\section*{One grain, one diffusion mode}

A crystalline hemisphere of radius $r$ sits alone on a flat amorphous silicon surface. Adatoms of areal density $n$ diffuse with coefficient $D$. The surface releases them at the rate $n_\infty/\tau$ per area and reabsorbs them at the rate $n/\tau$, which defines the replenishment length $L=\sqrt{D\tau}$. The rim holds $n$ at $n_\infty-\Delta n$, with a constant excess $\Delta n>0$. We assume that the grain grows by rim capture alone, gains the volume $\Omega$ per atom and stays hemispherical, and that the adatom field is stationary at each radius:
\begin{equation}
\nabla^2 u=\frac{u}{L^2},\qquad u=n_\infty-n .
\end{equation}

\textbf{Predict:} how many angular modes does a uniform rim excite?

One, the axially symmetric mode. At distance $\rho$ from the centre the solutions are the modified Bessel functions $I_0$ and $K_0$, and decay at infinity excludes $I_0$:
\begin{equation}
u(\rho)=\Delta n\,\frac{K_0(\rho/L)}{K_0(r/L)} .
\end{equation}
Since $K_0'=-K_1$, the number of atoms captured per unit time is
\begin{equation}
J=-2\pi rD\,u'(r)=\frac{2\pi rD\Delta n}{L}\,\frac{K_1(r/L)}{K_0(r/L)} .
\end{equation}
The volume balance $2\pi r^2\,dr/dt=\Omega J$ gives the growth law
\begin{equation}\label{eq:growth}
r\frac{dr}{dt}=\frac{\Omega D\Delta n}{L}\,\frac{K_1(r/L)}{K_0(r/L)} .
\end{equation}
With $x=r/L$ and $r=0$ at $t=0$,
\begin{equation}\label{eq:time}
t=\frac{L^3}{\Omega D\Delta n}\int_0^x y\,\frac{K_0(y)}{K_1(y)}\,dy .
\end{equation}

\textbf{Predict:} which power of $r$ grows linearly in time for small grains, and which for large ones?

For $x\ll1$, $K_1\simeq1/x$ and $K_0\simeq\ln(2/x)-\gamma$, with Euler's constant $\gamma$. The current depends logarithmically on the radius, and integration gives
\begin{equation}
t\simeq t_{\mathrm s}=\frac{r^3}{3\Omega D\Delta n}\left[\ln\frac{2L}{r}-\gamma+\frac13\right].
\end{equation}
For $x\gg1$, $K_1/K_0\to1$. The current is proportional to the perimeter, and
\begin{equation}
t\simeq t_{\mathrm l}=\frac{Lr^2}{2\Omega D\Delta n} .
\end{equation}
The table compares both limits with Eq.~\eqref{eq:time} and lists the local exponent $p=d\ln t/d\ln r$.

\begin{center}
\begin{tabular}{cccc}
$r/L$ & $t_{\mathrm s}/t$ & $t_{\mathrm l}/t$ & $p$\\
\hline
0.01 & 1.000 & 29.7 & 2.80\\
1 & 0.500 & 1.67 & 2.34\\
100 & -- & 1.01 & 2.01
\end{tabular}
\end{center}

\subsection*{Residual hydrogen}

Take a model surface with the assumed values $\Omega$ = 0.02 nm$^3$, $\Delta n$ = 0.1 nm$^{-2}$, $\tau$ = 1 s and $D$ = 10000 nm$^2$/s. Assume that hydrogen lowers $D$ to 100 nm$^2$/s at fixed $\tau$ and $\Delta n$. It then shortens $L$ from 100 nm to 10 nm.

\textbf{Predict:} $L$ stands in the denominator of Eq.~\eqref{eq:growth}. Does hydrogen speed up growth?

It slows growth, because $D$ falls too. Large grains have $t\propto D^{-1/2}$, and small grains have $t\propto1/D$ apart from the logarithm. Reaching $r$ = 20 nm takes 285 s without hydrogen and 7290 s with it. The ratio, 25.6, lies between the factors 10 and 100 of these two scalings. At this radius $p$ drops from 2.58 to 2.23: hydrogen moves the model grain towards $r^2\propto t$.

Compared with the pure power laws $t\propto r^3$ and $t\propto r^2$, the full growth law has an intermediate exponent $p$ at every $r/L$: it approaches 3 only logarithmically for small grains and falls to 2 for large ones. The vertical lines mark the grain of radius $r$ = 20 nm without hydrogen, at $r/L$ = 0.2, and with it, at $r/L$ = 2.0. By shortening $L$, hydrogen shifts the grain along the same curve to a lower exponent.

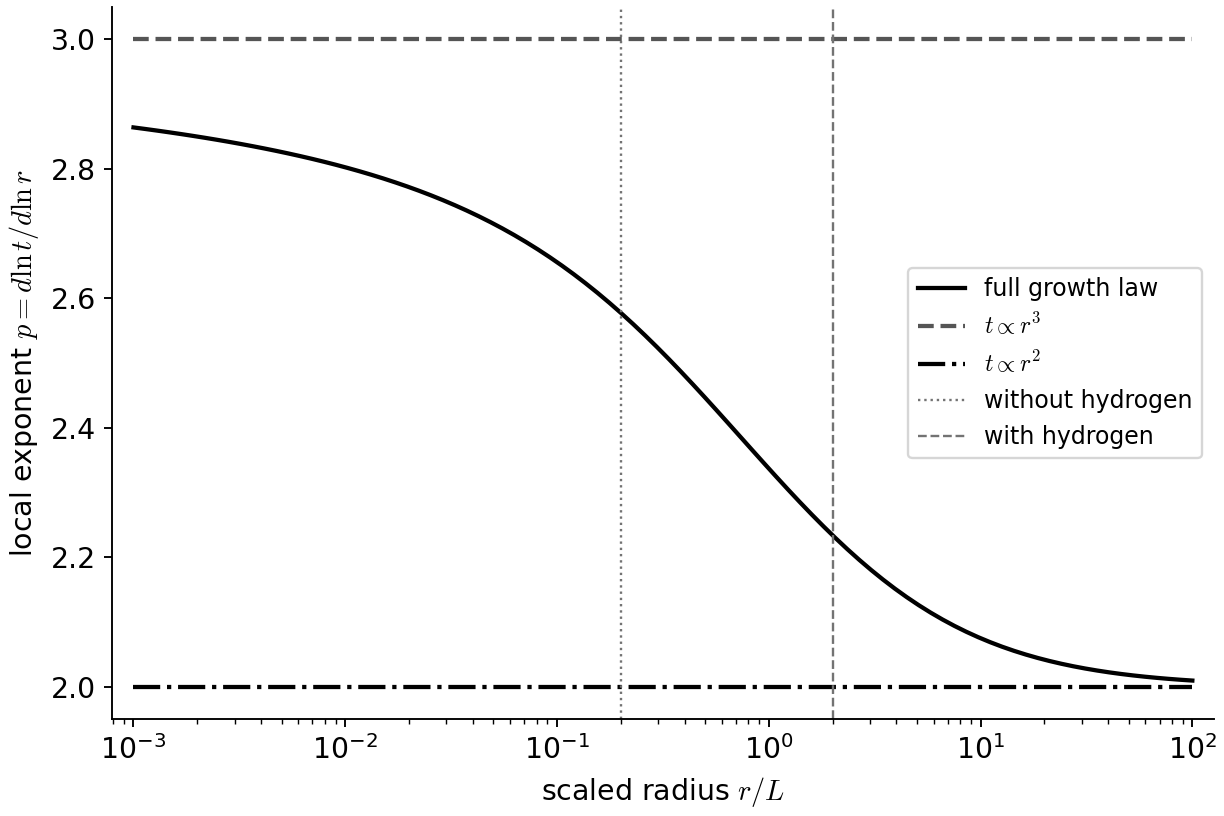

\subsection*{The general statement}

\textbf{Predict:} does the law change if the rim density varies with the angle $\phi$?

The general decaying solution is
\begin{equation}
u=\sum_{m=-\infty}^{\infty}a_m e^{im\phi}\,\frac{K_{|m|}(\rho/L)}{K_{|m|}(r/L)},
\end{equation}
where the $a_m$ are the Fourier coefficients of $u$ on the rim. Every term with $m\neq0$ integrates to zero around the rim and adds nothing to $J$. As long as the grain stays hemispherical, the one-mode law, Eq.~\eqref{eq:growth}, therefore holds for any rim profile, with $\Delta n$ replaced by the rim average $a_0$.